# Escape rate, Lyapunov exponent and dimension of the repeller of an open baker map

## Problem

A model scattering system with two degrees of freedom is defined by its map between successive crossings of a surface of section. The interaction region is the unit square $0\le x,y\le 1$. Here $x=q/L$ is the position $q$ in units of an assumed width $L$ = 10 mm, and $y$ is the conjugate momentum, scaled to the unit interval. Each step takes the same assumed time $\tau$ = 2 ms.

The map is the open two-branch baker map with slopes $a_1$ = 3 and $a_2$ = 4:

$$
(x,y)\mapsto
\begin{cases}
\left(a_1x,\; y/a_1\right), & 0\le x\le 1/a_1 \quad\text{(branch 1)},\\[4pt]
\left(1-a_2(1-x),\; 1-(1-y)/a_2\right), & 1-1/a_2\le x\le 1 \quad\text{(branch 2)}.
\end{cases}
$$

A particle in the gap between these two vertical strips escapes during the step and does not return. At time zero, $N_0$ = 10⁶ independent particles are distributed uniformly over the square.

The following definitions apply, with natural logarithms throughout.

- The **escape rate** $\kappa$ is defined by the decay $N\propto e^{-\kappa t}$ of the expected number of survivors at the times $t=n\tau$.
- The **repeller** is the set of points whose orbits stay in the square for all forward and backward steps.
- The **natural measure** is the distribution at step $m$ of the particles that survive $n$ steps, in the limit $m\to\infty$ and $n-m\to\infty$.
- The **Lyapunov exponent** $\lambda$ (the positive one) and the **Kolmogorov–Sinai entropy** $h_{\mathrm{KS}}$ refer to the natural measure and are taken per unit time.
- The **partial information dimension** $d_1$ is the limit of $\ln\mu([x-\varepsilon,x+\varepsilon])/\ln\varepsilon$ as $\varepsilon\to0$, for $\mu$-almost every $x$. Here $\mu$ is the projection of the natural measure on the $x$ axis.
- The **partial box dimension** $d_0$ is the limit of $\ln M(\varepsilon)/\ln(1/\varepsilon)$. Here $M(\varepsilon)$ is the least number of intervals of length $\varepsilon$ that cover the projection of the repeller on the $x$ axis.

Find:

(a) the escape rate and the expected number of survivors after $n$ = 10 steps;

(b) the Lyapunov exponent and the Kolmogorov–Sinai entropy;

(c) the information dimension and its relation to $\kappa$ and $\lambda$;

(d) the box dimension, and the error made by using it in place of $d_1$ in that relation;

(e) the total length of the intervals of initial position $q$ that survive these $n$ steps, and their geometric mean length, averaged over the survivors.

## Result

Let the slopes be constants $a_1,a_2>1$ with $1/a_1+1/a_2<1$, and put

$$
S=\frac1{a_1}+\frac1{a_2},\qquad p_i=\frac{1}{a_iS}\quad(i=1,2).
$$

Then

$$
\kappa=-\frac{\ln S}{\tau},\qquad
\lambda=\frac1\tau\sum_i p_i\ln a_i,\qquad
h_{\mathrm{KS}}=-\frac1\tau\sum_i p_i\ln p_i. \tag{1}
$$

These quantities obey the Kantz–Grassberger relations

$$
h_{\mathrm{KS}}=\lambda-\kappa,\qquad \kappa=\lambda\,(1-d_1). \tag{2}
$$

The box dimension is the root of

$$
a_1^{-d_0}+a_2^{-d_0}=1, \tag{3}
$$

and $d_0>d_1$ when the slopes differ. In the plane of the section the repeller has information dimension $2d_1$ and box dimension $2d_0$. The data of the model give:

| Quantity | Value |
|---|---|
| Escape rate $\kappa$ | 269.5 s⁻¹ |
| Lyapunov exponent $\lambda$ | 611.0 s⁻¹ |
| Entropy $h_{\mathrm{KS}}$ | 341.5 s⁻¹ |
| Partial information dimension $d_1$ | 0.5589 |
| Partial box dimension $d_0$ | 0.5605 |

## Solution

### Surviving intervals and escape rate (a)

Introduce the two contractions

$$
g_1(z)=\frac{z}{a_1},\qquad g_2(z)=1-\frac{1-z}{a_2}.
$$

Branch $i$ acts on the strip with $x$ in $g_i([0,1])$ and sends $(x,y)$ to $(g_i^{-1}(x),g_i(y))$. The gap between the strips has width $\gamma=1-S$. Whether a particle escapes is decided by $x$, whose evolution does not depend on $y$.

A particle that survives $n$ steps uses a sequence of branches $w=s_0s_1\dots s_{n-1}$, with each symbol $s_k$ equal to 1 or 2. Undoing the steps one at a time shows that its initial $x$ lies in the interval

$$
I_w=g_{s_0}\circ g_{s_1}\circ\dots\circ g_{s_{n-1}}([0,1]),
$$

and every point of $I_w$ follows this sequence. Each $g_i$ multiplies lengths by $1/a_i$, so $I_w$ has length

$$
\ell_w=\prod_{k=0}^{n-1}\frac1{a_{s_k}}. \tag{4}
$$

The $2^n$ intervals of generation $n$ are disjoint. For a uniform initial distribution the survival probability is their total length, and the sum over sequences factorises:

$$
\frac{N(n\tau)}{N_0}=\sum_w\ell_w=\left(\frac1{a_1}+\frac1{a_2}\right)^n=S^n. \tag{5}
$$

Setting $S^n=e^{-\kappa n\tau}$ gives the first formula of (1). With slopes 3 and 4, $S=7/12$ and $\gamma=5/12$, so

$$
\kappa=\frac{\ln(12/7)}{\tau}=\frac{0.5390}{2\ \mathrm{ms}}=269.5\ \mathrm{s^{-1}}.
$$

After 10 steps, at $t$ = 20 ms, the expected number of survivors is $N_0e^{-\kappa t}$ = 4560.

### The natural measure

Among the particles that survive $n$ steps, the fraction with the sequence $w$ follows from (4) and (5):

$$
P_w=\frac{\ell_w}{S^n}=\prod_{k=0}^{n-1}p_{s_k}. \tag{6}
$$

Conditioned on survival, the symbols are therefore independent, and each takes the value $i$ with probability $p_i$. For the given slopes $p_1=4/7$ and $p_2=3/7$.

Consider these particles at an intermediate step $m$. The coordinate $x$ lies in the interval labelled by the future symbols $s_m\dots s_{n-1}$. The coordinate $y$ equals $g_{s_{m-1}}\circ\dots\circ g_{s_0}(y_0)$, where $y_0$ is its initial value. It therefore lies in the interval labelled by the past symbols in reverse order, $s_{m-1}\dots s_0$.

As $m$ and $n-m$ grow, both intervals shrink to points of the Cantor set $C$ formed by the points that belong to an interval of every generation. The repeller is thus $C\times C$, and its points correspond one to one to the doubly infinite symbol sequences. Past and future symbols are independent and have the same probabilities, so the natural measure is the product $\mu\times\mu$, with

$$
\mu(I_w)=P_w.
$$

A step of the map shifts the symbol sequence by one place, which leaves this measure invariant.

### Lyapunov exponent and entropy (b)

On branch $i$ the Jacobian matrix is $\mathrm{diag}(a_i,1/a_i)$. Its determinant is 1, so the map preserves area. It stretches $x$ and contracts $y$ at every step, so the repeller is hyperbolic.

After $n$ steps an infinitesimal displacement along $x$ has grown by the factor $\prod_k a_{s_k}=1/\ell_w$. The symbols are independent and identically distributed, and the strong law of large numbers gives, for almost every orbit,

$$
\lambda\tau=\lim_{n\to\infty}\frac{-\ln\ell_w}{n}
=\lim_{n\to\infty}\frac1n\sum_{k=0}^{n-1}\ln a_{s_k}
=\sum_ip_i\ln a_i. \tag{7}
$$

This is the second formula of (1). The exponent along $y$ is $-\lambda$.

The partition into the two strips is generating, because the doubly infinite sequence fixes the point of the repeller. By the Kolmogorov–Sinai theorem, $h_{\mathrm{KS}}\tau$ is then the limit of $H_n/n$, where $H_n$ is the Shannon entropy of the sequences of length $n$. For the product probabilities (6),

$$
H_n=-\sum_wP_w\ln P_w=-n\sum_ip_i\ln p_i, \tag{8}
$$

which proves the third formula of (1).

The definition of $p_i$ and the relation $\ln S=-\kappa\tau$ give $-\ln p_i=\ln a_i-\kappa\tau$. Multiplying by $p_i$ and summing, with $p_1+p_2=1$, yields

$$
h_{\mathrm{KS}}\tau=\sum_ip_i\ln a_i-\kappa\tau=(\lambda-\kappa)\tau.
$$

This is the first relation of (2). With the data,

$$
\lambda=\frac{\tfrac47\ln3+\tfrac37\ln4}{\tau}
=\frac{1.222}{2\ \mathrm{ms}}=611.0\ \mathrm{s^{-1}},
$$

$$
h_{\mathrm{KS}}=\frac{\tfrac47\ln\tfrac74+\tfrac37\ln\tfrac73}{\tau}
=\frac{0.6829}{2\ \mathrm{ms}}=341.5\ \mathrm{s^{-1}}.
$$

### Information dimension (c)

For a point $x$ of $C$, let $I^{(n)}$ be the interval of generation $n$ that contains it, and let $\ell_n$ be its length. Equation (7) gives $\ln\ell_n/n\to-\lambda\tau$ for almost every $x$. The law of large numbers applied to the logarithm of (6) gives $\ln\mu(I^{(n)})/n\to-h_{\mathrm{KS}}\tau$. Hence

$$
\lim_{n\to\infty}\frac{\ln\mu(I^{(n)})}{\ln\ell_n}=\frac{h_{\mathrm{KS}}}{\lambda}. \tag{9}
$$

To pass from these intervals to the neighbourhood $[x-\varepsilon,x+\varepsilon]$, bound its measure on both sides.

- If $\varepsilon\ge\ell_n$, the neighbourhood contains $I^{(n)}$, so its measure is at least $\mu(I^{(n)})$.
- Any point of $C$ outside $I^{(n)}$ is separated from $x$ by a gap of width $\gamma\ell_k$ with some $k<n$, where $\ell_0=1$. If $\varepsilon<\gamma\ell_n$, the neighbourhood contains no such point, so its measure is at most $\mu(I^{(n)})$.

Successive lengths $\ell_n$ differ by a factor $a_1$ or $a_2$. For each of the two bounds, $n$ can therefore be chosen so that $\ell_n$ lies within a fixed factor of $\varepsilon$. Then $\ln\ell_n/\ln\varepsilon\to1$, and both bounds lead to the limit (9). It follows that

$$
d_1=\frac{h_{\mathrm{KS}}}{\lambda}=1-\frac{\kappa}{\lambda},
$$

which is the second relation of (2). The units of the two rates cancel:

$$
d_1=1-\frac{269.5\ \mathrm{s^{-1}}}{611.0\ \mathrm{s^{-1}}}=0.5589.
$$

The natural measure of a small square is the product of the measures of its sides, so the dimensions along $x$ and $y$ add. The information dimension of the repeller in the section is $2d_1$ = 1.118.

### Box dimension (d)

The set $C$ consists of the two copies $g_1(C)$ and $g_2(C)$, reduced by the factors $1/a_1$ and $1/a_2$ and separated by the gap $\gamma$. For $\varepsilon<\gamma$ no covering interval meets both copies, so

$$
M(\varepsilon)=M(a_1\varepsilon)+M(a_2\varepsilon).
$$

The sum $a_1^{-d}+a_2^{-d}$ decreases strictly from 2 at $d=0$ to $S<1$ at $d=1$. It thus equals 1 at a single value of $d$, which lies between 0 and 1. With this value, write $M(\varepsilon)=\varepsilon^{-d}f(\varepsilon)$. The recursion becomes

$$
f(\varepsilon)=a_1^{-d}f(a_1\varepsilon)+a_2^{-d}f(a_2\varepsilon).
$$

The right side is a weighted mean of values of $f$ at larger arguments. Repeating the step expresses $f(\varepsilon)$ as a weighted mean of values on the range from $\gamma$ to $\gamma\max(a_1,a_2)$, where $f$ lies between two positive constants. The same constants then bound $f$ for all smaller $\varepsilon$. Consequently $\ln M/\ln(1/\varepsilon)\to d$, which proves (3).

The numerical root of $3^{-d_0}+4^{-d_0}=1$ is $d_0$ = 0.5605. A grid of half-open cells of length $\varepsilon$ meets $C$ in a number of cells between $M$ and $2M$, and the corresponding square grid meets $C\times C$ in the square of that number. The box dimension of the repeller in the section is therefore $2d_0$ = 1.121.

To compare the two dimensions, put $r_i=a_i^{-d_0}$. By (3) these numbers sum to 1, and

$$
\sum_ip_i\ln\frac{p_i}{r_i}=-h_{\mathrm{KS}}\tau+d_0\lambda\tau=\lambda\tau\,(d_0-d_1).
$$

By Gibbs' inequality the left side is positive unless $p_i=r_i$ for both branches. That equality would require $a_1^{\,d_0-1}=a_2^{\,d_0-1}=S$, and hence $a_1=a_2$, since $d_0<1$. Unequal slopes thus give $d_0>d_1$. For equal slopes $a$, equations (1) to (3) give $d_0=d_1=\ln2/\ln a$.

The estimate $\lambda(1-d_0)$ touches the escape rate $\kappa=\lambda(1-d_1)$ at equal slopes and falls clearly below it when $a_2$ is much larger than $a_1$. The plot shows both, together with $\lambda$ and $h_{\mathrm{KS}}=\lambda-\kappa$, against $a_2$ at fixed $a_1$ = 3 and $\tau$ = 2 ms. As the gap closes at small $a_2$, $\kappa$ tends to zero and $h_{\mathrm{KS}}$ approaches $\lambda$; at large $a_2$ the survivors mostly use branch 1, so the entropy falls and $\kappa$ approaches $\lambda$.

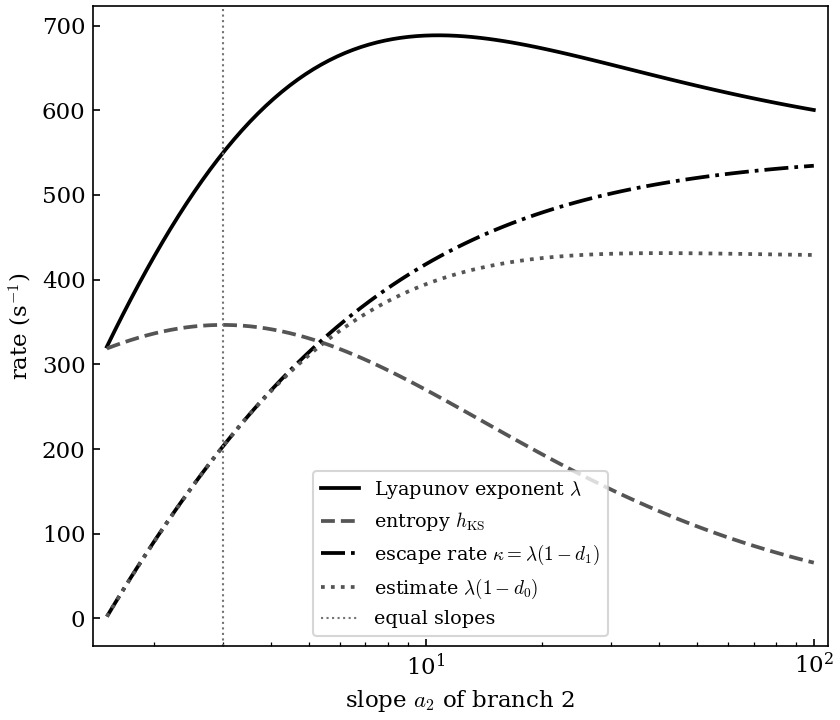

Here $d_0-d_1$ = 0.0016. Using $d_0$ in place of $d_1$ in (2) would give

$$
\lambda(1-d_0)=268.5\ \mathrm{s^{-1}},
$$

which is below the escape rate by 0.37 %.

### Lengths of the surviving intervals (e)

After 10 steps the survivors come from $2^n$ = 1024 intervals of initial position, with lengths $L\ell_w$. By (4) these lengths range from $La_2^{-n}$ = 9.54 nm to $La_1^{-n}$ = 169 nm. By (5) their total is

$$
L_{\mathrm{tot}}=Le^{-\kappa t}=0.0456\ \mathrm{mm}.
$$

Averaging over the survivors gives interval $w$ the weight $P_w$. Independence of the symbols gives $\sum_wP_w\ln\ell_w=-n\sum_ip_i\ln a_i=-\lambda t$, so the geometric mean length is

$$
\bar L=Le^{-\lambda t}=49.4\ \mathrm{nm}.
$$

By (2) and (8), the number of intervals of this length that make up the total is the exponential of the entropy of the sequences:

$$
\frac{L_{\mathrm{tot}}}{\bar L}=e^{(\lambda-\kappa)t}=e^{h_{\mathrm{KS}}t}=e^{H_n}=924.
$$